**Student:** Opechowski's rules look like pure algebra. What assumption is there to drop?

**Lecturer:** That a certain partner operation is a symmetry. Let $G$ be the finite group of unitary point operations preserving the Hamiltonian $H$. Write each element $g$ as a rotation by $\theta$ about a unit vector $\mathbf n$, possibly times inversion, which acts trivially on spin. In the double group $g$ carries

$$U=\cos(\theta/2)-i\sin(\theta/2)\,\mathbf n\cdot\boldsymbol\tau ,$$

with Pauli matrices $\boldsymbol\tau$, and $\bar g$ carries $-U$. Conjugation preserves traces, so $g$ conjugate to $\bar g$ requires $\cos(\theta/2)=0$: a half-turn, $U=-i\,\mathbf n\cdot\boldsymbol\tau$. Conjugating by $h$ turns $\mathbf n$ by the rotation part of $h$. This reverses $\mathbf n$ precisely when that part is a half-turn about a perpendicular axis. Here the assumption enters: such a partner $h$ must belong to $G$.

**Student:** How does that fix the number of irreps?

**Lecturer:** Call classes with a partner bilateral. If $b$ of the $N$ classes are bilateral, the rest double, giving $2N-b$ classes. Removing the $N$ irreps of $G$ leaves $N-b$ spinor irreps, whose squared dimensions sum to $|G|$. Their characters obey $\chi(\bar g)=-\chi(g)$, so they vanish on bilateral classes.

At $\Gamma$ in monolayer MoS₂, take $G=D_{3h}$, with classes $E$, $2C_3$, $2S_3$, $\sigma_h$, $3C_2'$, $3\sigma_v$ and $z$ normal to the layer. A mirror is inversion times a half-turn about its normal, so $\sigma_h$ and each $C_2'$ or $\sigma_v$ are mutual partners. Hence $b=3$, leaving three spinor irreps. Their squared dimensions sum to 12, which forces three doublets.

**Student:** Surely a weak perturbation cannot change a count.

**Lecturer:** It can. Take a model doublet, a totally symmetric orbital times spin, in a magnetic field $B$ along $z$. Assume Zeeman coupling alone, so that lattice translations survive:

$$H=\tfrac12\Delta\,\tau_z,\qquad \Delta=g_s\mu_B B .$$

Choose the lift $D=-i\tau_z$ for $\sigma_h$. Each partner reverses $\tau_z$ and therefore leaves $G$ when $B\neq0$. What remains is the abelian group $C_{3h}$, with $N=6$, $b=0$ and six one-dimensional spinor irreps. The doublet splits into levels $\pm\Delta/2$ with $\chi(\sigma_h)=\mp i$, however weak the field.

**Student:** A jump from zero to $\mp i$ is no small correction.

**Lecturer:** The two characters still sum to zero; their statistical weights change continuously. For one electron in the doublet, in equilibrium at temperature $T$, define

$$\chi_T=2\,\frac{\operatorname{Tr}\left(e^{-H/k_BT}D\right)}{\operatorname{Tr}e^{-H/k_BT}} .$$

At $B=0$ this is the doublet's character. Conjugation by a partner reverses both $B$ and $D$, so $\chi_T(-B)=-\chi_T(B)$, and Opechowski's zero follows at $B=0$. With $x=\Delta/2k_BT$,

$$\chi_T=2\,\frac{-ie^{-x}+ie^{x}}{e^{-x}+e^{x}}=2i\tanh x=i\frac{\Delta}{k_BT}-\frac{i}{12}\left(\frac{\Delta}{k_BT}\right)^3+\dots$$

For $|\Delta|\ll k_BT$, the first correction is thus $i\,g_s\mu_BB/k_BT$.

**Student:** How large is that at $\Gamma$?

**Lecturer:** With an assumed $g_s$ of 2 and a field of 5 T, the model doublet splits by 0.579 meV. At 300 K the first correction has magnitude 0.0224, against the limit $|\chi_T|\to2$ for a fully polarized doublet. At 4 K it gives 1.68, overshooting the full value 1.37 by 22%. The class count changes at any nonzero field, while the departure of $\chi_T$ from zero is set by $\Delta/k_BT$.

The magnitude $|\chi_T|$, plotted against $B$ for $g_s$ = 2, rises continuously from Opechowski's zero. At 4 K it follows the first correction $\Delta/k_BT$ in weak fields, then falls below that line and bends toward the limit 2. At 300 K it stays close to zero over the whole range, although the class count has changed just the same.

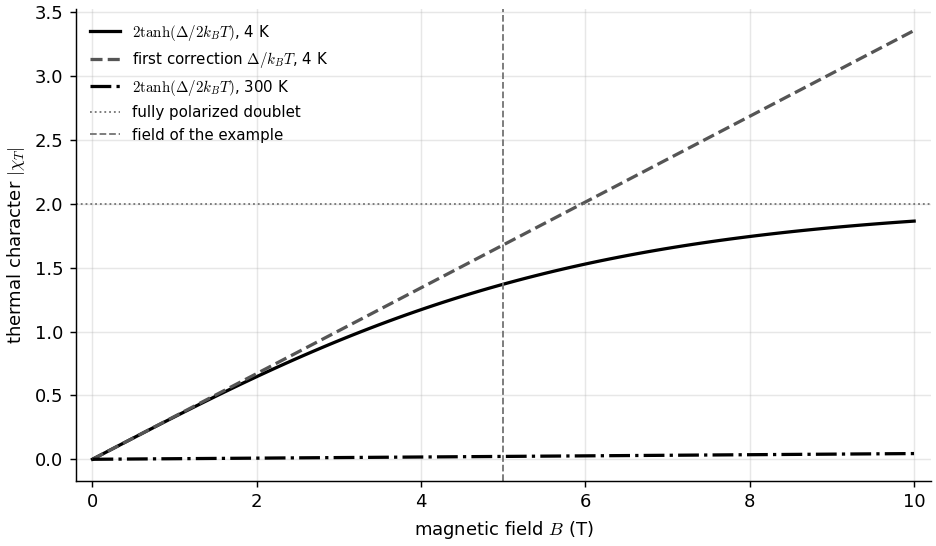

